APPENDIX. SUCCESS PROBABILITY OF THE POSTSELECTED CONTROLLED-PHASE GATE

Two photons, each carrying one qubit in a pair of waveguides, undergo a controlled-Z operation when they meet in a circuit of three equal couplers and are afterwards found one in each pair. The probability of this event is 1/9 for every two-qubit input state. The derivation starts from the coupled-mode equations of one coupler, follows the four basis inputs through the circuit, and extends the result to arbitrary inputs by linearity.

1. PREMISES AND CONVENTIONS

(a) The circuit has six single-mode waveguides, called rails, in the order v, c₀, c₁, t₁, t₀, w. The control qubit is one photon in the pair (c₀, c₁), and the target qubit is one photon in the pair (t₀, t₁). The rail index is the logical value. Rails v and w are empty at the input.

(b) The creation operator of a photon in a rail is written as the rail's name with a dagger, and |vac⟩ is the vacuum. The logical states are

|jk⟩ = cⱼ† tₖ† |vac⟩, with j, k = 0 or 1.

Operators of different rails commute. The first digit belongs to the control and the second to the target.

(c) Both photons have the same frequency spectrum, polarisation and arrival time, and each is in a pure state of these properties. The rail is then the one label that can distinguish them.

(d) The circuit is linear, passive and lossless. Section 7 adds equal loss in all rails.

(e) Three couplers act on the rail pairs (v, c₀), (c₁, t₁) and (t₀, w). The middle one is the central coupler and the outer two are the balancing couplers.

(f) All six rails have equal optical length, apart from the coupling itself. Each photon then acquires the same propagation phase φ in whichever rail it travels. Every two-photon term carries the common factor exp(2iφ), which has no effect on probabilities or on the logical operation and is dropped.

(g) An event is accepted when exactly one photon leaves in the pair (c₀, c₁) and exactly one in the pair (t₀, t₁). The success probability p is the probability of acceptance. The target operation is

CZ = diag(1, 1, 1, −1) in the order |00⟩, |01⟩, |10⟩, |11⟩.

2. ONE COUPLER

Let A(z) and B(z) be the amplitudes of one photon in two identical parallel guides, with the field convention exp[i(βz − ωt)]. After the common factor exp(iβz) has been removed, the coupled-mode equations are

dA/dz = iκB,  dB/dz = iκA,   (1)

with a real coupling coefficient κ > 0. Differentiating the first equation and inserting the second gives

d²A/dz² = −κ²A.

For a photon that starts in the first guide, A(0) = 1 and B(0) = 0, so dA/dz = 0 at z = 0. The solution is

A(z) = cos κz,  B(z) = (1/iκ) dA/dz = i sin κz.   (2)

A photon that starts in the second guide follows by exchange of the two guides. For a coupler of length L define

θ = κL,  r = cos θ,  s = sin θ,  0 < θ < π/2.

Both r and s are positive, and r² + s² = 1. The probability that a photon stays in its rail is

η = r².   (3)

Because the circuit is linear, each creation operator at the input is replaced by the corresponding sum of creation operators at the output. With three equal couplers the replacements are

c₀† → r c₀† + i s v†
c₁† → r c₁† + i s t₁†
t₁† → r t₁† + i s c₁†
t₀† → r t₀† + i s w†.   (4)

The vacuum is mapped to itself, since a passive circuit creates no photons.

3. THE FOUR BASIS INPUTS

The output for each logical state is the product of two lines of (4), applied to the vacuum.

Input |00⟩:

c₀†t₀† → (r c₀† + i s v†)(r t₀† + i s w†)
= r² c₀†t₀† + i r s c₀†w† + i r s v†t₀† − s² v†w†.

The first term has one photon in each qubit pair. Each of the other three has at least one photon in v or w and is rejected. The accepted part is r²|00⟩.

Input |01⟩:

c₀†t₁† → (r c₀† + i s v†)(r t₁† + i s c₁†)
= r² c₀†t₁† + i r s c₀†c₁† + i r s v†t₁† − s² v†c₁†.

The second term has two photons in the control pair and none in the target pair. The third and fourth have a photon in v. The accepted part is r²|01⟩.

Input |10⟩:

c₁†t₀† → (r c₁† + i s t₁†)(r t₀† + i s w†)
= r² c₁†t₀† + i r s c₁†w† + i r s t₁†t₀† − s² t₁†w†.

The third term has two photons in the target pair, and the second and fourth have a photon in w. The accepted part is r²|10⟩.

Input |11⟩:

c₁†t₁† → (r c₁† + i s t₁†)(r t₁† + i s c₁†)
= (r² − s²) c₁†t₁† + i r s (c₁†)² + i r s (t₁†)².

Here two paths lead to the same accepted state. Both photons stay, with amplitude r·r = r², or both cross, with amplitude (i s)(i s) = −s². By premise (c) these paths are indistinguishable, so their amplitudes add. The accepted part is (r² − s²)|11⟩, and from (3)

r² − s² = 2η − 1.   (5)

The last input also allows a check of normalisation. Since (c₁†)²|vac⟩ has squared norm 2, each of the two rejected terms has probability 2r²s². The total probability is

(r² − s²)² + 4r²s² = (r² + s²)² = 1.

4. THE OPERATION ON THE ACCEPTED EVENTS

Each accepted part is a multiple of its own input state. On the logical space the circuit followed by acceptance is therefore the operator

K = diag(η, η, η, 2η − 1).   (6)

For η = 1/3 the last entry is 2/3 − 1 = −1/3, and

K = (1/3) diag(1, 1, 1, −1) = (1/3) CZ.   (7)

The minus sign comes from the path in which both photons cross. This path has weight s² = 2/3, against r² = 1/3 for the path in which both stay.

Premise (c) enters at this point. If the two photons had orthogonal temporal states, the two paths for |11⟩ would lead to orthogonal final states and their probabilities would add. The acceptance probability for |11⟩ would then be

r⁴ + s⁴ = 1/9 + 4/9 = 5/9

instead of (r² − s²)² = 1/9.

5. EVERY INPUT STATE

Let the input be a normalised superposition

|ψ⟩ = Σ aⱼₖ |jk⟩,  Σ |aⱼₖ|² = 1,

with complex amplitudes aⱼₖ. By linearity the accepted, unnormalised output is K|ψ⟩. Its squared norm is the success probability:

p = ⟨ψ|K†K|ψ⟩.   (8)

CZ is diagonal with entries of modulus 1, so CZ†CZ = 1. With (7),

K†K = (1/9) CZ†CZ = 1/9,

where the right-hand side multiplies the identity. Hence

p = (1/9)⟨ψ|ψ⟩ = 1/9.   (9)

The normalised state after acceptance is

K|ψ⟩/√p = 3 · (1/3) CZ|ψ⟩ = CZ|ψ⟩.   (10)

Acceptance thus reveals nothing about the amplitudes aⱼₖ, and the accepted state is the full controlled-Z image of the input.

The same holds for a mixed input with density operator ρ, because

p = Tr(KρK†) = Tr(ρK†K) = (1/9) Tr ρ = 1/9.

It also holds when the two qubits are entangled with a further system that does not enter the circuit. The operator is then K ⊗ 1, and (K ⊗ 1)†(K ⊗ 1) is again 1/9 times the identity.

Acceptance is established by detecting the photons. Before detection, lossless circuits acting within the control pair and within the target pair may select the measurement basis. They conserve the photon number of each pair, so accepted terms stay accepted and rejected terms stay rejected. On the accepted part they act as a unitary operator W, and the probabilities of the four coincidence outcomes add up to

⟨ψ|K†W†WK|ψ⟩ = ⟨ψ|K†K|ψ⟩ = 1/9.

The success probability is therefore the same in each such basis.

6. WHY THE STAYING PROBABILITY IS 1/3

Let the central coupler have staying probability η, and let the balancing couplers have nonzero staying probabilities μ for c₀ and ν for t₀. The products of Section 3 then give

K = diag(√(μν), √(μη), √(ην), 2η − 1).   (11)

Consider the ratio

Q = K₀₀K₁₁/(K₀₁K₁₀) = √(μν)(2η − 1)/[η√(μν)] = (2η − 1)/η.   (12)

A phase shift on a single rail multiplies the numerator and the denominator of Q by the same factor. The same is true of an overall factor in K. For CZ the ratio is −1, so a controlled-Z operation up to single-rail phases requires

(2η − 1)/η = −1, hence 3η = 1 and η = 1/3.

The entries of K must also have equal modulus. With η = 1/3 the last entry has modulus 1/3, and

√(μ/3) = 1/3 gives μ = 1/3,
√(ν/3) = 1/3 gives ν = 1/3.

The first entry is then √(μν) = 1/3, as required. In this layout the gate condition fixes all three staying probabilities, and with them p = 1/9.

The role of the balancing couplers follows from the case μ = ν = 1, in which they are absent. Equation (11) with η = 1/3 becomes

K = diag(1, 1/√3, 1/√3, −1/3).

This has the sign of a controlled-Z operation, but the success probability is 1 for |00⟩ and 1/9 for |11⟩. The balancing couplers multiply the amplitudes of c₀ and t₀ by 1/√3 and so remove the dependence on the input.

For three equal couplers whose common η differs from 1/3, equations (6) and (8) give

p = η²(1 − |a₁₁|²) + (2η − 1)²|a₁₁|².

The difference of the two coefficients is

(2η − 1)² − η² = 3η² − 4η + 1 = (1 − η)(1 − 3η),

so that

p = η² + (1 − η)(1 − 3η)|a₁₁|².   (13)

For 0 < η < 1 this is independent of the input when η = 1/3 and depends on it otherwise.

Equation (13) is plotted against η for three equal couplers without loss, with |a₁₁|² held at 0, 1/4 and 1. The three curves cross at η = 1/3, where p = 1/9, and meet again only at the excluded end point η = 1.

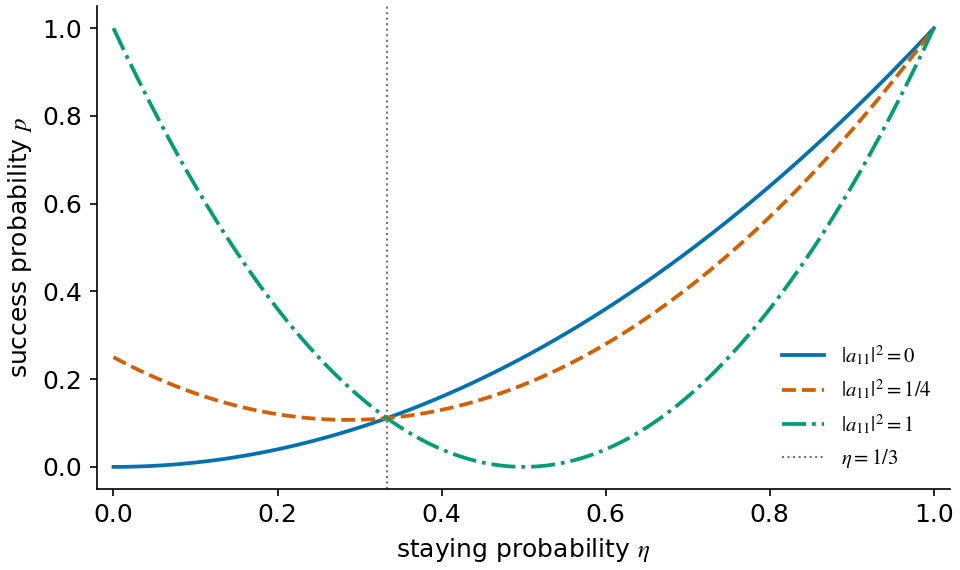

7. EQUAL LOSS

Let each photon survive propagation and be registered with probability T, the same for all rails and independent for the two photons. Such loss is represented by an element of amplitude transmission √T in each output rail, followed by ideal detection. An accepted event now needs both photons to survive, so K is multiplied by √T·√T = T. With η = 1/3 the probability of an accepted event becomes

p(T) = T²/9.   (14)

Since the factor T is common to the four logical states, the accepted operation remains CZ. With two photons at the input and no dark counts, one registration in each pair implies that neither photon was lost. Events with loss are therefore rejected.

8. NUMERICAL ILLUSTRATION: A SILICA-ON-SILICON MODEL CIRCUIT

The coupler length follows from the two modes of the coupled guides. For B = A, equation (1) gives dA/dz = iκA, and for B = −A it gives dA/dz = −iκA. The propagation constants are β + κ and β − κ. With the vacuum wavelength λ, an effective index is the propagation constant times λ/(2π), so the two indices differ by

Δn = 2κ · λ/(2π) = κλ/π.

Hence θ = κL = πΔnL/λ. The condition cos²θ = 1/3 with 0 < θ < π/2 gives

L = λ arccos(1/√3)/(πΔn).   (15)

Take λ = 800 nm and an assumed index difference Δn = 5 × 10⁻⁴ for the model circuit. The coupling angle is θ = 0.9553 rad, and each of the three couplers has the length

L = 487 µm.

Let 10000 photon pairs per second enter the circuit, and let the assumed probability of survival and registration be T = 0.6 per photon. By (14) the mean rate of accepted events is

T² · (pair rate)/9 = 400 per second,

whatever two-qubit state the pairs carry.

Now let all three couplers be longer than (15) by an assumed 2 percent, with Δn unchanged. The rails keep equal optical lengths, so premise (f) still holds. The angle grows by the same fraction, and the staying probability becomes η = 0.3154. Without loss, equation (13) gives

p = 0.09951 for |00⟩, |01⟩ and |10⟩,
p = 0.1362 for |11⟩,
p = 0.1087 for the equal superposition with all aⱼₖ = 1/2.

The design value is 1/9 = 0.1111 for all of them. The longer couplers lower the success probability of the first three basis states and raise that of |11⟩. At the length given by (15), the model gate succeeds with probability 1/9 for every input.